\section*{Range and slowing-down time of 100 keV hydrogen in a model oxide}

\subsection*{Problem}

Hydrogen ions of mass $M = 1.008$ amu and energy $E_0 = 100$ keV enter a silicon dioxide layer at normal incidence. Let $x$ be the path length measured along the trajectory from the point of entry, and let $S = -dE/dx$ be the stopping power, counted positive when the ion loses energy. The oxide is represented by a model with the following premises.

\begin{enumerate}
\item The medium is homogeneous and amorphous, and the motion is nonrelativistic.
\item The energy loss is continuous and has no fluctuations, so all ions with the same path length have the same energy.
\item The loss is electronic and proportional to the ion speed $v$ at every energy from zero up to $E_0$, which is taken as the upper end of the linear regime.
\end{enumerate}

Since $E = Mv^2/2$, the third premise reads
\begin{equation}
\frac{dE}{dx} = -K\sqrt{E}, \qquad 0 \le E \le E_0 ,
\label{eq:law}
\end{equation}
with a positive constant $K$. To fix $K$, assume a stopping power $S_{\mathrm{ref}} = 60$ eV/nm at the reference energy $E_{\mathrm{ref}} = 10$ keV. This is an assumed parameter, and all numerical results below belong to the model oxide.

\begin{enumerate}
\item[(a)] Find the speed as a function of path length, and the total path length $R$. What mask thickness is sufficient to stop every ion?
\item[(b)] Find the speed as a function of time, and the time needed to slow down to the cutoff energy $E_c = 1$ keV.
\item[(c)] Find the exit energy and the transit time for a straight crossing of a layer of thickness $d = 300$ nm.
\item[(d)] Add an assumed constant loss $S_n = 1$ eV/nm as a model of nuclear stopping. How do the path length and the slowing-down time change?
\end{enumerate}

\subsection*{Solution}

We work in electronvolts, nanometres and femtoseconds. In these units the ion mass is $M = 10.45\ \mathrm{keV\,fs^2/nm^2}$, and the entry speed is
\begin{equation}
v_0 = \sqrt{\frac{2E_0}{M}}
= \sqrt{\frac{2 \times 100\ \mathrm{keV}}{ 10.45\ \mathrm{keV\,fs^2/nm^2} }}
= 4.375\ \mathrm{nm/fs}.
\end{equation}
The reference point gives the stopping coefficient,
\begin{equation}
K = \frac{S_{\mathrm{ref}}}{\sqrt{E_{\mathrm{ref}}}}
= \frac{ 60\ \mathrm{eV/nm} }{ 100\ \mathrm{eV^{1/2}} }
= 0.600\ \mathrm{eV^{1/2}/nm},
\end{equation}
and the stopping power at entry is $S_0 = K\sqrt{E_0} = 189.7$ eV/nm.

\subsubsection*{(a) Speed along the path and total path length}

For $E > 0$, divide Eq.~\eqref{eq:law} by $2\sqrt{E}$. The left side becomes the derivative of $\sqrt{E}$, and the right side becomes a constant:
\begin{equation}
\frac{d\sqrt{E}}{dx} = -\frac{K}{2},
\qquad
\sqrt{E(x)} = \sqrt{E_0} - \frac{Kx}{2}.
\end{equation}
The energy reaches zero at the total path length
\begin{equation}
R = \frac{2\sqrt{E_0}}{K} = \frac{2E_0}{S_0}.
\label{eq:range}
\end{equation}
This is twice the distance that the ion would cover if the stopping power kept its entry value. Because $v$ is proportional to $\sqrt{E}$, the speed falls linearly with path length and the energy falls quadratically:
\begin{equation}
v(x) = v_0\left(1 - \frac{x}{R}\right),
\qquad
E(x) = E_0\left(1 - \frac{x}{R}\right)^2,
\qquad 0 \le x \le R.
\label{eq:profile}
\end{equation}
At $x = R/2$ the ion has half of its speed and a quarter of its energy, so three quarters of the energy is lost in the first half of the path. With the data,
\begin{equation}
R = \frac{2 \times 316.2\ \mathrm{eV^{1/2}} }{ 0.600\ \mathrm{eV^{1/2}/nm} }
= 1054\ \mathrm{nm}.
\end{equation}

A mask is specified by its thickness, so we need the depth $z$ below the surface as well as the path length. If $\theta$ is the angle between the direction of motion and the inward normal, then $dz/dx = \cos\theta \le 1$, and hence $z \le x \le R$. The depth at which an ion comes to rest, its projected range, equals $R$ for a straight path along the normal and is smaller for a deflected one. A model oxide thicker than 1054 nm therefore stops every ion. By Eq.~\eqref{eq:range}, this sufficient thickness scales as $\sqrt{E_0}$: a quarter of the entry energy calls for half the thickness.

\subsubsection*{(b) Speed in time and slowing-down time}

The rate of energy loss can be written in two ways, $dE/dt = Mv\,dv/dt$ and $dE/dt = v\,dE/dx$. Equating them and inserting Eq.~\eqref{eq:law} gives
\begin{equation}
M\frac{dv}{dt} = -K\sqrt{E} = -K\sqrt{\frac{M}{2}}\;v = -\frac{Mv}{\tau},
\qquad
\tau = \frac{\sqrt{2M}}{K}.
\label{eq:motion}
\end{equation}
The time constant $\tau$ depends on the mass and the stopping coefficient and is independent of the entry energy. With $t = 0$ at entry, the solution and its time integral are
\begin{equation}
v(t) = v_0\,e^{-t/\tau},
\qquad
x(t) = v_0\tau\left(1 - e^{-t/\tau}\right).
\label{eq:time}
\end{equation}
The speed falls exponentially with time, and the energy, $E(t) = E_0\,e^{-2t/\tau}$, decays with the time constant $\tau/2$. Numerically,
\begin{equation}
\tau = \frac{ 144.5\ \mathrm{eV^{1/2}\,fs/nm} }{ 0.600\ \mathrm{eV^{1/2}/nm} }
= 240.9\ \mathrm{fs}.
\end{equation}
As $t \to \infty$, the path length tends to
\begin{equation}
v_0\tau = \sqrt{\frac{2E_0}{M}}\,\frac{\sqrt{2M}}{K} = \frac{2\sqrt{E_0}}{K} = R,
\end{equation}
in agreement with part (a).

The speed in Eq.~\eqref{eq:time} is positive at every finite time, although the total path is finite. A slowing-down time must therefore refer to a stated final energy. Setting $E(t_c) = E_c$ gives
\begin{equation}
t_c = \frac{\tau}{2}\ln\frac{E_0}{E_c}
= \frac{ 240.9\ \mathrm{fs} }{2}\,
\ln\frac{ 100\ \mathrm{keV} }{ 1\ \mathrm{keV} }
= 555\ \mathrm{fs}.
\end{equation}
Each reduction of the energy by a factor of ten takes the same time, $(\tau/2)\ln 10 = 277$ fs. The path remaining at the cutoff follows from Eq.~\eqref{eq:range} with $E_c$ in place of $E_0$. It is $2\sqrt{E_c}/K = 105$ nm, so the ion has covered 90\% of its total path by the time $t_c$.

\subsubsection*{(c) Crossing a layer}

For a straight crossing along the normal, the path length equals the thickness. Since $d < R$, the ion emerges, and Eq.~\eqref{eq:profile} gives its energy:
\begin{equation}
E_d = E_0\left(1 - \frac{d}{R}\right)^2
= 100\ \mathrm{keV}\left(1 - \frac{ 300\ \mathrm{nm} }{ 1054\ \mathrm{nm} }\right)^2
= 51.2\ \mathrm{keV}.
\end{equation}
Expanding the square and using Eq.~\eqref{eq:range}, the energy lost in the layer is
\begin{equation}
E_0 - E_d = S_0 d - \frac{K^2d^2}{4}
= 56.9\ \mathrm{keV} - 8.1\ \mathrm{keV}
= 48.8\ \mathrm{keV}.
\end{equation}
The first term is the loss at a fixed stopping power $S_0$. The second accounts for the decrease of the stopping power as the ion slows down. Solving $x(t_d) = d$ in Eq.~\eqref{eq:time} gives the transit time,
\begin{equation}
t_d = -\tau\ln\left(1 - \frac{d}{R}\right) = 80.7\ \mathrm{fs}.
\end{equation}
A deflected ion travels a path longer than $d$ before it reaches the back of the layer. Within the model, $E_d$ is thus an upper bound on the exit energy and $t_d$ a lower bound on the transit time.

\subsubsection*{(d) Adding a constant loss}

The stopping power is now $K\sqrt{E} + S_n$ for as long as the ion moves. Define the ratio of the two losses at entry,
\begin{equation}
\varepsilon = \frac{S_n}{S_0}
= \frac{ 1\ \mathrm{eV/nm} }{ 189.7\ \mathrm{eV/nm} }
= 0.00527.
\end{equation}
The electronic loss is the larger of the two at energies above $\varepsilon^2E_0 = 2.78$ eV. Equation~\eqref{eq:motion} shows that $S_0 = Mv_0/\tau$, so the added deceleration is $S_n/M = \varepsilon v_0/\tau$. The equation of motion and its solution become
\begin{equation}
\frac{dv}{dt} = -\frac{v + \varepsilon v_0}{\tau},
\qquad
v(t) = v_0\left[(1 + \varepsilon)\,e^{-t/\tau} - \varepsilon\right].
\label{eq:added}
\end{equation}
The ion reaches the cutoff speed $v_0\sqrt{E_c/E_0}$ at the time
\begin{equation}
t_c' = \tau\ln\frac{1 + \varepsilon}{\sqrt{E_c/E_0} + \varepsilon}
= 544\ \mathrm{fs},
\end{equation}
and it now comes to rest at a finite time,
\begin{equation}
t_s = \tau\ln\left(1 + \frac{1}{\varepsilon}\right) = 1.27\ \mathrm{ps}.
\end{equation}
To find the total path length $R'$, integrate the differential equation in Eq.~\eqref{eq:added} from $0$ to $t_s$. The left side gives $-v_0$, and the right side gives $-(R' + \varepsilon v_0t_s)/\tau$. With $v_0\tau = R$,
\begin{equation}
R' = R\left[1 - \varepsilon\ln\left(1 + \frac{1}{\varepsilon}\right)\right]
= 1025\ \mathrm{nm}.
\end{equation}

The added loss shortens the path by 2.8\% and the time to the cutoff by 2.0\%. As $\varepsilon \to 0$, the path $R'$ tends to $R$ and $t_c'$ tends to $t_c$, whereas $t_s$ grows logarithmically without bound. The purely electronic values, $R = 1054$ nm and $t_c = 555$ fs, are therefore the limits for a vanishing added loss, while a finite time to complete rest requires a value of $S_n$ greater than zero.

Adding the constant loss replaces the speed in Eq.~\eqref{eq:time} by that in Eq.~\eqref{eq:added}, and the figure compares the two energies $E = Mv^2/2$ as functions of time for $E_0 = 100$ keV and $S_n = 1$ eV/nm. On the logarithmic axis the purely electronic decay is a straight line, and the curve with the added loss stays close to it down to the cutoff $E_c$, which is why the time to the cutoff changes so little. The curve bends away as the energy approaches $\varepsilon^2E_0 = 2.78$ eV, where the two losses are equal, and then falls ever more steeply toward rest at $t_s = 1265$ fs, just beyond the plotted range.

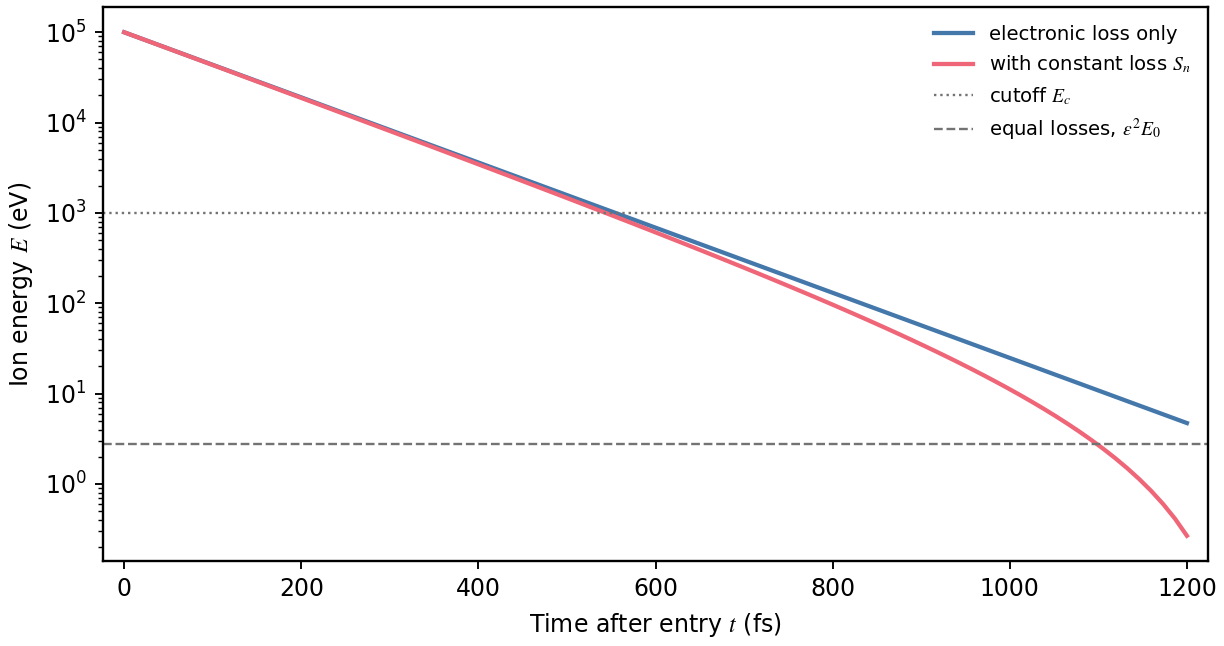

